\section*{Where does the field go in the H-transformed SHE equation?}

I am writing a deterministic Boltzmann solver for the base-collector region of a SiGe bipolar transistor. After the change from kinetic to total energy, the first-order spherical-harmonics equation has no energy derivative left. How does the field still act, and how do I get a number out of the equation? My test case is a one-dimensional model.

\begin{itemize}
\item The space-charge region runs from $x=0$ (base side) to $x=w$, with $w=$ 50 nm. The band edge falls linearly by $U=$ 500 meV, so $E_c(x)=-Fx$ with $F=U/w$.
\item There is one parabolic, spherical band with the same mass everywhere, assumed to be 0.3 $m_e$.
\item Elastic isotropic scattering has an assumed mean free path $\lambda_{el}=$ 5 nm. Emission of a phonon of assumed energy $\hbar\omega=$ 60 meV has an assumed mean free path $\lambda_{ph}=$ 150 nm wherever the kinetic energy allows it, and the final direction is isotropic. Phonon absorption and Pauli blocking are left out of the model.
\item The base injects electrons in a window of total energy narrower than $\hbar\omega$. At its centre, $H_0=$ 100 meV above the band edge at $x=0$, the isotropic occupation at $x=0$ is $f_B=$ 0.001.
\item At $x=w$ the incoming flux from the collector is zero at $H_0$.
\end{itemize}

What fraction of the net current entering at $H_0$ reaches the collector side still at $H_0$, and what is the current density per unit energy there?

\section*{Answer}

The field acts through the coefficients: at fixed total energy, the kinetic energy depends on position. I derive the equation first and then solve your case.

\subsection*{1. Free streaming at fixed total energy}

Let $\varepsilon(k)$ be a spherical band that increases with $k$ and is the same at every position. Let $E_c(\mathbf r)$ be static, and write
\begin{equation}
H=\varepsilon(k)+E_c(\mathbf r),\qquad \mathbf F=-\nabla E_c,\qquad v=\frac{1}{\hbar}\frac{d\varepsilon}{dk}.
\end{equation}
The stationary Boltzmann equation is
\begin{equation}
\mathbf v\cdot\nabla_{\mathbf r}f+\frac{\mathbf F}{\hbar}\cdot\nabla_{\mathbf k}f=S[f],
\end{equation}
where $S$ is in-scattering minus out-scattering. Truncate the expansion after first order, with $\hat{\mathbf k}=\mathbf k/k$:
\begin{equation}
f=f_0(\mathbf r,H)+\mathbf f_1(\mathbf r,H)\cdot\hat{\mathbf k}.
\end{equation}
The dependence on $H$ gives $\mathbf v\cdot\nabla E_c\,\partial_Hf$ from the first term and $\mathbf F\cdot\mathbf v\,\partial_Hf$ from the second. They cancel because $\mathbf F=-\nabla E_c$. What remains is the gradient at fixed $H$ and the turning of $\hat{\mathbf k}$ by the force:
\begin{equation}
v\,\hat{\mathbf k}\cdot\nabla f\big|_H+\frac{1}{\hbar k}\left[\mathbf F\cdot\mathbf f_1-(\mathbf F\cdot\hat{\mathbf k})(\mathbf f_1\cdot\hat{\mathbf k})\right]=S[f].
\end{equation}
From here on, $\nabla$ is taken at fixed $H$.

\subsection*{2. The two angular moments}

Averaging over directions, with $\langle\hat k_i\hat k_j\rangle=\delta_{ij}/3$, gives
\begin{equation}
\frac{v}{3}\nabla\cdot\mathbf f_1+\frac{2}{3\hbar k}\mathbf F\cdot\mathbf f_1=S_0[f_0].
\end{equation}
Let $g(\varepsilon)$ be the density of states per volume and energy, both spins included. Then $gv=k^2/(\pi^2\hbar)$. At fixed $H$, $\nabla\varepsilon=\mathbf F$, and therefore
\begin{equation}
\nabla(gv)=\mathbf F\,\frac{d(gv)}{d\varepsilon}=\frac{2g}{\hbar k}\mathbf F .
\end{equation}
Multiplying the averaged equation by $g$ thus turns its left side into one divergence:
\begin{equation}
\nabla\cdot\left(\frac{gv}{3}\mathbf f_1\right)=g\,S_0[f_0].
\end{equation}
For the next moment, multiply by $\hat{\mathbf k}$ and average. The terms with $\mathbf f_1$ on the left are odd in $\hat{\mathbf k}$ and vanish. With a momentum relaxation time $\tau(\varepsilon)$ on the right,
\begin{equation}
\frac{v}{3}\nabla f_0=-\frac{\mathbf f_1}{3\tau}
\quad\Longrightarrow\quad \mathbf f_1=-v\tau\nabla f_0 .
\end{equation}
Insertion gives
\begin{equation}
\boxed{\;\nabla\cdot\left[\frac{g v^2\tau}{3}\,\nabla f_0(\mathbf r,H)\right]+g\,S_0[f_0]=0\;}
\end{equation}
with $g$, $v$ and $\tau$ taken at $\varepsilon=H-E_c(\mathbf r)$. In the streaming term $H$ is a mere parameter. Different values of $H$ are coupled by inelastic scattering in $S_0$.

\subsection*{3. Your scattering model}

Both processes scatter isotropically, so their in-scattering has no first-order part. Out-scattering gives $\tau=\lambda/v$ with
\begin{equation}
\frac1\lambda=\frac1{\lambda_{el}}+\frac1{\lambda_{ph}},\qquad \lambda=4.84\ \mathrm{nm}.
\end{equation}
Elastic scattering drops out of $S_0$. Nothing arrives from $H_0+\hbar\omega$, because the injection window is narrower than $\hbar\omega$. Since $H_0>\hbar\omega$, emission is allowed at every $x$, and
\begin{equation}
g\,S_0=-\frac{gv}{\lambda_{ph}}f_0,\qquad gv=\frac{2m\varepsilon}{\pi^2\hbar^3},\qquad \varepsilon=H_0+Fx .
\end{equation}
The boxed equation becomes
\begin{equation}
\frac{d}{dx}\left(\varepsilon\frac{df_0}{dx}\right)=\kappa^2\varepsilon f_0,\qquad \kappa=\sqrt{\frac{3}{\lambda\lambda_{ph}}}=0.0643\ \mathrm{nm}^{-1}.
\end{equation}
Here is the field: $\varepsilon$ rises from 100 meV to 600 meV across the region, and the coefficient $gv^2\tau/3$ rises in proportion.

With $z=\kappa\varepsilon/F$ this is the modified Bessel equation of order zero, $(zf_0')'=zf_0$. For $F=$ 10 meV/nm, the ends lie at $z_1=\kappa H_0/F=$ 0.643 and $z_2=z_1+\kappa w=$ 3.86.

\subsection*{4. Boundary conditions and flux}

Let $\mu$ be the cosine of the angle to the $x$ axis and $f_1$ the $x$ component of $\mathbf f_1$. Zero incoming flux at $x=w$ means
\begin{equation}
\int_{-1}^{0}\mu\,(f_0+f_1\mu)\,d\mu=-\frac{f_0}{2}+\frac{f_1}{3}=0 .
\end{equation}
Since $f_1=-\lambda\,df_0/dx$, this is $f_0+b\,df_0/dz=0$ at $z_2$, with $b=2\lambda\kappa/3=$ 0.207. The solution is
\begin{equation}
f_0=f_B\frac{Y(z)}{Y(z_1)},\qquad Y(z)=P\,K_0(z)-Q\,I_0(z),
\end{equation}
\begin{equation}
P=I_0(z_2)+b\,I_1(z_2)=11.8,\qquad Q=K_0(z_2)-b\,K_1(z_2)=0.0100.
\end{equation}
The particle flux per unit energy is
\begin{equation}
\Phi=-\frac{gv\lambda}{3}\frac{df_0}{dx}=\frac{2m\lambda F f_B}{3\pi^2\hbar^3}\,\frac{-zY'(z)}{Y(z_1)} .
\end{equation}
The Wronskian $I_0K_1+I_1K_0=1/z$ gives $-z_2Y'(z_2)=1$. The surviving fraction is therefore
\begin{equation}
T=\frac{\Phi(w)}{\Phi(0)}=\frac{1}{z_1\left[P\,K_1(z_1)+Q\,I_1(z_1)\right]}=0.111.
\end{equation}

\subsection*{5. Current densities}

The prefactor, multiplied by the elementary charge $q$, is
\begin{equation}
J_*=\frac{2qm\lambda F f_B}{3\pi^2\hbar^3},
\end{equation}
which is 313 A cm$^{-2}$ meV$^{-1}$. With $Y(z_1)=$ 8.52, the magnitudes at $H_0$ are

\begin{itemize}
\item collector side: $q\Phi(w)=J_*/Y(z_1)=$ 36.8 A cm$^{-2}$ meV$^{-1}$;
\item base side: $q\Phi(0)=q\Phi(w)/T=$ 330 A cm$^{-2}$ meV$^{-1}$.
\end{itemize}

\textbf{Result:} 11.1 \% of the net current entering at $H_0$ arrives at the collector side with its total energy unchanged. The other 88.9 \% emits a phonon inside the region and appears as a source in the equation for $H_0-\hbar\omega=$ 40 meV. These values belong to the model with its assumed mass, phonon energy and mean free paths.

The plot below shows the surviving fraction $T$ against the band-edge drop $U$, with $w=$ 50 nm, $H_0=$ 100 meV and both mean free paths held fixed. The horizontal line is the solution for constant $\varepsilon$, 6.65 \%. A larger drop lifts $T$ above this value, to 11.1 \% in your case, although the field enters only through $\varepsilon(x)$.

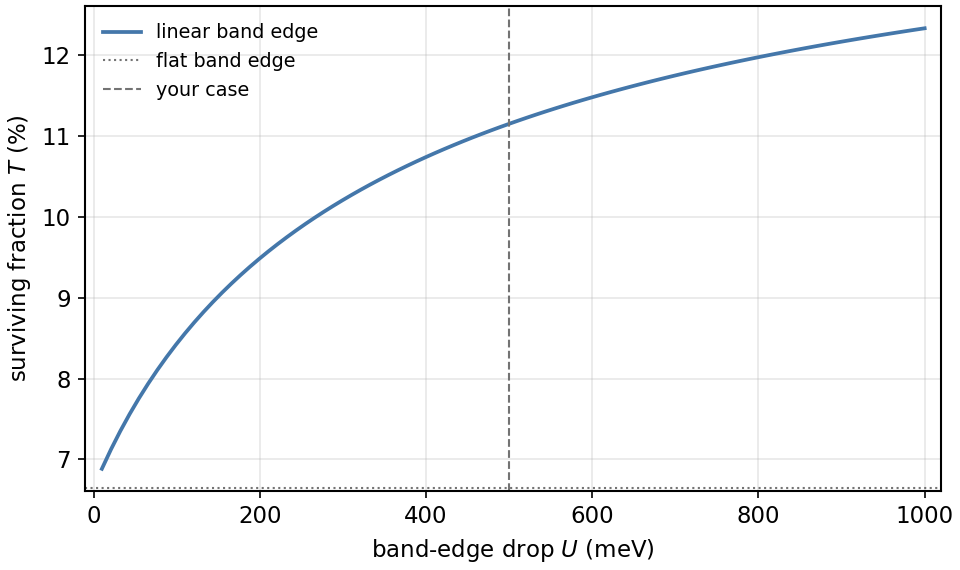

In your solver, each $H$ gets its own diffusion-type operator in space, with coefficients evaluated at $H-E_c(x)$. The phonon terms form the blocks that link $H$ to $H\pm\hbar\omega$.